# An etched cavity approaches the Wulff–Jaccodine shape

## Premises and conventions

I follow a cavity $\Omega(t)$, an open bounded set filled with etchant, inside a crystal that extends without limit in all directions. The unit normal $n$ points out of the cavity into the crystal. If a rate is tabulated as $V(m)$ for the normal $m$ that points out of the solid, then $R(n)=V(-n)$. This conversion matters for crystals without an inversion centre.

My premises are:

1. A surface element with normal $n$ moves along $n$ at speed $R(n)$, which depends on orientation alone. Position, time, curvature and etchant transport do not enter.
2. $R$ is Lipschitz continuous on the unit sphere and has a positive minimum $R_{\min}$.
3. Corners and edges follow the viscosity solution of the level-set equation written below.

The candidate for the limiting shape is

$$K=\{x:\ x\cdot n\le R(n)\ \text{for all unit vectors } n\}.$$

Vectors in $K$ are velocities, so $\lambda K$ with a time $\lambda$ is a region of space. I choose the origin inside the initial cavity $\Omega_0$ and take times $0<r\le s$ with

$$\operatorname{int}(rK)\subset\Omega_0\subset\operatorname{int}(sK).$$

**Claim.** For every $t\ge0$,

$$\operatorname{int}\big((r+t)K\big)\subset\Omega(t)\subset\operatorname{int}\big((s+t)K\big).$$

No convexity of $\Omega_0$ is assumed, and $R$ may have any number of maxima and minima.

## The equation of motion

I write the cavity as $\Omega(t)=\{x:\varphi(x,t)<0\}$. Where $\varphi$ is smooth with $\nabla\varphi\ne0$, the normal is $n=\nabla\varphi/|\nabla\varphi|$ and the normal speed is $-\varphi_t/|\nabla\varphi|$. Setting that speed equal to $R(n)$ gives

$$\varphi_t+H(\nabla\varphi)=0,\qquad H(p)=|p|\,R(p/|p|),\quad H(0)=0.$$

$H$ is positively homogeneous: $H(\lambda p)=\lambda H(p)$ for $\lambda\ge0$. It is also Lipschitz. To see this for $|q|\le|p|$ and $q\neq0$, I split

$$H(p)-H(q)=(|p|-|q|)R(\hat p)+|q|\,[R(\hat p)-R(\hat q)].$$

The first term is bounded by a constant times $|p-q|$. For the second, $|q|\hat p$ is the projection of $p$ onto the ball of radius $|q|$, and $q$ lies in that ball. Projection onto a convex set does not increase distances, so $|q||\hat p-\hat q|\le|p-q|$. The case $q=0$ follows from the boundedness of $R$.

A continuous function is a viscosity subsolution if every smooth $\psi$ that touches it from above at a point with $t>0$ satisfies $\psi_t+H(\nabla\psi)\le0$ there. It is a supersolution if every smooth $\psi$ that touches it from below satisfies $\psi_t+H(\nabla\psi)\ge0$. A solution is both.

I use two known theorems, valid for this $H$ and Lipschitz initial data:

- **Existence and comparison.** There is a unique uniformly continuous solution on each finite time interval. If two such solutions are ordered at $t=0$, they stay ordered.
- **Level-set theorem.** The set $\{\varphi<0\}$ at time $t$ depends on the initial cavity, not on the function chosen to represent it.

## The gauge of $K$

A point $x$ belongs to $\lambda K$ exactly when $x\cdot n\le\lambda R(n)$ for all $n$. The smallest such $\lambda$ is

$$g(x)=\max_{n}\frac{x\cdot n}{R(n)}.$$

The maximum exists because the sphere is compact and $R$ is continuous and positive. For $x\ne0$ the choice $n=x/|x|$ shows $g(x)>0$. As a maximum of linear functions, $g$ is convex; it is also positively homogeneous and Lipschitz with constant at most $1/R_{\min}$. For $\lambda>0$,

$$\lambda K=\{g\le\lambda\},\qquad \operatorname{int}(\lambda K)=\{g<\lambda\}.$$

I need two facts at points $x\ne0$.

**(a) Where $g$ is differentiable, $H(\nabla g)=1$.** Let $n_*$ attain the maximum at $x$. Then $g(y)-y\cdot n_*/R(n_*)\ge0$ for all $y$, with equality at $y=x$. The difference has a minimum at $x$, so its gradient vanishes and $\nabla g(x)=n_*/R(n_*)$. Hence $H(\nabla g)=R(n_*)/R(n_*)=1$.

**(b) Every subgradient $p$ of $g$ at $x$ satisfies $H(p)\ge1$.** A subgradient obeys $g(y)\ge g(x)+p\cdot(y-x)$ for all $y$. With $y=0$ this gives $p\cdot x\ge g(x)$, and with $y=2x$ it gives $p\cdot x\le g(x)$. So $p\cdot x=g(x)>0$ and $p\ne0$. With $m=p/|p|$, the definition of $g$ yields

$$g(x)\ge\frac{x\cdot m}{R(m)}=\frac{x\cdot p}{|p|R(m)}=\frac{g(x)}{H(p)},$$

and dividing by $g(x)$ gives $H(p)\ge1$.

A smooth case lets me check (a) directly. For $R(n)=\sqrt{A^2n_1^2+B^2n_2^2+C^2n_3^2}$, $K$ is the ellipsoid with semi-axes $A,B,C$ and

$$g=\sqrt{x_1^2/A^2+x_2^2/B^2+x_3^2/C^2}.$$

Here $\partial_1g=x_1/(A^2g)$, and similarly for the other components. Thus $H(\nabla g)^2=(x_1^2/A^2+x_2^2/B^2+x_3^2/C^2)/g^2=1$.

## A solution that carries all scaled copies of $K$

The function $g-t$ has the right motion away from the origin, but at $x=0$ the vector $p=0$ is a subgradient and $H(0)=0$, so the supersolution test fails there. I therefore take

$$w(x,t)=\max\big(g(x)-t,\,0\big),\qquad w(x,0)=g(x).$$

This function is convex in $(x,t)$ jointly. I go through the three cases for $t>0$.

**Case $g(x)<t$.** Near the point $w=0$. A smooth function touching $w$ from either side has zero derivatives there, so both inequalities hold as equalities.

**Case $g(x)>t$.** Here $x\ne0$ and $w=g-t$ nearby.

- *Touching from above.* A convex function has a supporting affine function below it. If a smooth $\psi$ also touches it from above, it is squeezed between the two and is differentiable at the contact. So $\psi_t=-1$ and $\nabla\psi=\nabla g$, and fact (a) gives $\psi_t+H(\nabla\psi)=0$.
- *Touching from below.* Now $\psi_t=-1$ and $\nabla\psi$ is a subgradient of $g$. Fact (b) gives $\psi_t+H(\nabla\psi)\ge0$.

**Case $g(x)=t$.** Again $x\ne0$.

- *Touching from above.* This would make $w$ differentiable. But at fixed $x$ its time derivative jumps from $-1$ to $0$, so no such $\psi$ exists.
- *Touching from below.* The derivatives of $\psi$ form a subgradient of $w$. For a maximum of two finite convex functions that are equal at a point, the subgradients there are the convex combinations of those of the two functions. Hence $\psi_t=-\lambda$ and $\nabla\psi=\lambda p$, with $0\le\lambda\le1$ and $p$ a subgradient of $g$. Homogeneity and fact (b) give $\psi_t+H(\nabla\psi)=\lambda\,[H(p)-1]\ge0$.

So $w$ is the solution with initial datum $g$.

**Second route to $w$.** Hopf's formula applies to a convex Lipschitz initial datum and continuous $H$. With $h_K(m)=\max_{y\in K}y\cdot m$, the convex conjugate of $g$ is zero for vectors $p=|p|m$ with $|p|\,h_K(m)\le1$ and infinite for all others. The formula then reads

$$w(x,t)=\max\Big(0,\ \max_m\frac{x\cdot m-tR(m)}{h_K(m)}\Big).$$

Since $x\cdot m\le g(x)h_K(m)$ and $h_K(m)\le R(m)$, the inner maximum is at most $g(x)-t$. For $x\ne0$, take $m=n_*$, the normal that attains $g(x)$. The point $x/g(x)$ lies in $K$ and has $x\cdot n_*/g(x)=R(n_*)$, so $h_K(n_*)=R(n_*)$ and the bound is attained. At $x=0$ both expressions for $w$ are zero. The two routes agree.

## Comparison with the real cavity

I need an initial function for $\Omega_0$ that is ordered relative to $g-s$ and $g-r$. Let $d$ be the signed distance to $\partial\Omega_0$, negative inside, divided by $R_{\min}$ so that it is a time. Set

$$\varphi_0=\max\big(g-s,\ \min(g-r,\,d)\big).$$

It represents $\Omega_0$ correctly:

- Inside $\Omega_0$, $g<s$ and $d<0$. Both arguments of the outer maximum are negative, so $\varphi_0<0$.
- Outside $\Omega_0$, $g\ge r$ and $d\ge0$. The inner minimum is nonnegative, so $\varphi_0\ge0$.

By construction and because $r\le s$,

$$g-s\ \le\ \varphi_0\ \le\ g-r.$$

The equation contains derivatives of $\varphi$ but not $\varphi$ itself, so $w-s$ and $w-r$ are solutions too. Their initial data are $g-s$ and $g-r$. Comparison gives

$$w-s\ \le\ \varphi\ \le\ w-r\qquad\text{for all }t\ge0.$$

If $\varphi<0$, then $w<s$, hence $g<s+t$. If $g<r+t$, then $w<r$ because $r>0$, hence $\varphi<0$. These are the two inclusions of the claim.

## Convergence and its rate

Dividing lengths by $t>0$,

$$\operatorname{int}\Big(\big(1+\tfrac rt\big)K\Big)\subset\frac{\Omega(t)}t\subset\Big(1+\frac st\Big)K.$$

Let $\rho=\max_{x\in K}|x|$, and let $d_{\mathrm H}$ be the Hausdorff distance, the largest distance from a point of either set to the other set. The left inclusion shows that $K$ lies inside $\Omega(t)/t$. For $y\in\Omega(t)/t$, the point $y/(1+s/t)$ is in $K$ and is at most $\rho s/t$ away from $y$. Therefore

$$\boxed{\,d_{\mathrm H}\big(\Omega(t)/t,\,K\big)\le\rho\,\frac st\,}$$

The relative error, measured in units of $\rho$, is at most $s/t$. In actual length the bound is $d_{\mathrm H}(\Omega(t),tK)\le\rho s$, which does not depend on time: the shape converges because the cavity grows.

The factor cannot be lowered for given $s$. If $\Omega_0=\operatorname{int}(sK)$, I may take $r=s$, and the claim gives $\Omega(t)=\operatorname{int}((s+t)K)$. Let $x_*\in K$ have length $\rho$. The closure of $\Omega(t)/t$ contains $(1+s/t)x_*$, while $K$ lies in the ball of radius $\rho$. The distance is then at least $\rho s/t$, and the bound is attained.

When the overall size is not prescribed, I compare the two enclosing copies of $K$ with each other:

$$\frac{s+t}{r+t}=1+\frac{s-r}{r+t}.$$

This falls steadily to 1 when $s>r$. It reaches $1+\eta$ at

$$T=\frac{s-r}{\eta}-r,$$

which is nonnegative if $\eta\le(s-r)/r$.

## Illustration: a laser-damaged track in quartz

**Model.** The track is a cylinder along the $c$ axis, of length $L=$ 8000 nm and radius $b=$ 200 nm, centred at the origin. I assume that the damaged material is gone at $t=0$, that HF of fixed composition fills the whole track, and that the surrounding quartz is undamaged and unbounded. The access path of the acid is left out.

I assume that the limiting facets are the six faces of the rhombohedron $\{10\bar11\}$, each with the assumed rate $R_f=$ 0.5 nm/s. The compiled lattice constants of α-quartz are $a=$ 4.9137 Å and $c=$ 5.4047 Å (Sutter 2016). The reciprocal vector of $(10\bar11)$ has the component $2/(\sqrt3a)$ across the $c$ axis and $1/c$ along it, so the angle $\theta$ between its normal and the $c$ axis obeys

$$\tan\theta=\frac{2c}{\sqrt3\,a},$$

which gives $\theta=$ 51.8°.

The normals are $\pm n_k$ with $n_k=\sin\theta\,e_k+\cos\theta\,\hat z$, where the $e_k$ are three horizontal unit vectors at mutual angles of $2\pi/3$. Let $P=\{x:|x\cdot n_k|\le R_f,\ k=1,2,3\}$ and $h_P(n)=\max_{x\in P}x\cdot n$. I complete the assumed rate function as

$$R(n)=h_P(n)+R_1\Big(1-\max_{k}|n\cdot n_k|\Big),\qquad R_1\ge0.$$

It is Lipschitz and positive, and it equals $R_f$ at the facet normals. These normals force $K\subset P$. Conversely, $x\in P$ gives $x\cdot n\le h_P(n)\le R(n)$, so $P\subset K$. Thus $K=P$ for every $R_1\ge0$, and the value of $R_1$ does not enter the bounds.

**Vertices of $K$.** They solve $x\cdot n_k=\sigma_kR_f$ with signs $\sigma_k=\pm1$. Adding the three equations gives $x_3=R_f(\sigma_1+\sigma_2+\sigma_3)/(3\cos\theta)$.

- Equal signs give two apices on the $c$ axis at height $\pm R_f/\cos\theta$.
- One differing sign gives six vertices at height $\pm R_f/(3\cos\theta)$ and distance $4R_f/(3\sin\theta)$ from the axis.

For the present $\theta$ the six side vertices are the farther ones, so

$$\rho=R_f\sqrt{\frac{1}{9\cos^2\theta}+\frac{16}{9\sin^2\theta}},$$

which is 0.890 nm/s.

**The two times.** The largest value of $|x\cdot n_k|$ on the cylinder is reached at its rim:

$$s=\frac{(L/2)\cos\theta+b\sin\theta}{R_f}.$$

The copy $rK$ fits into the cylinder when all its vertices do. For this slender track the side vertices set the limit:

$$r=\frac{3b\sin\theta}{4R_f}.$$

The values are $s=$ 5260 s and $r=$ 236 s.

**Result.** The ratio of the outer to the inner enclosing rhombohedron develops as follows.

| Etching time (s) | $(s+t)/(r+t)$ |
|---|---|
| 0 | 22.3 |
| 10000 | 1.49 |
| 100000 | 1.05 |

For a permitted excess $\eta=$ 0.1, the time is $T=$ 5.00 × 10⁴ s. The cavity then lies between two rhombohedra whose faces are 2.51 × 10⁴ nm and 2.77 × 10⁴ nm from the centre. Relative to $TK$, the error bound in units of $\rho$ is $s/T=$ 0.105. These times belong to the model with its assumed facets and rate. Within it, the initially needle-shaped cavity is guaranteed to match a rhombohedron to the stated tolerance from $T$ onward.

At long times the two curves run close together and fall nearly as $1/t$. They show the excess $(s-r)/(r+t)$ of the outer over the inner rhombohedron and the bound $s/t$ on the error relative to $tK$, in units of $\rho$, for the track with $L=$ 8000 nm, $b=$ 200 nm and $R_f=$ 0.5 nm/s. At short times the excess levels off towards $(s-r)/r=$ 21.3, whereas $s/t$ keeps rising as $t$ decreases; the excess meets the permitted value $\eta$ at $T$.

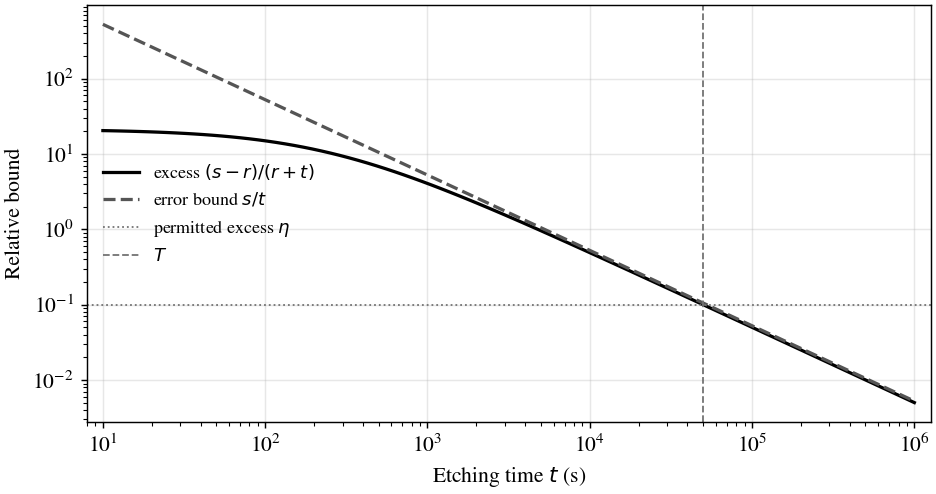

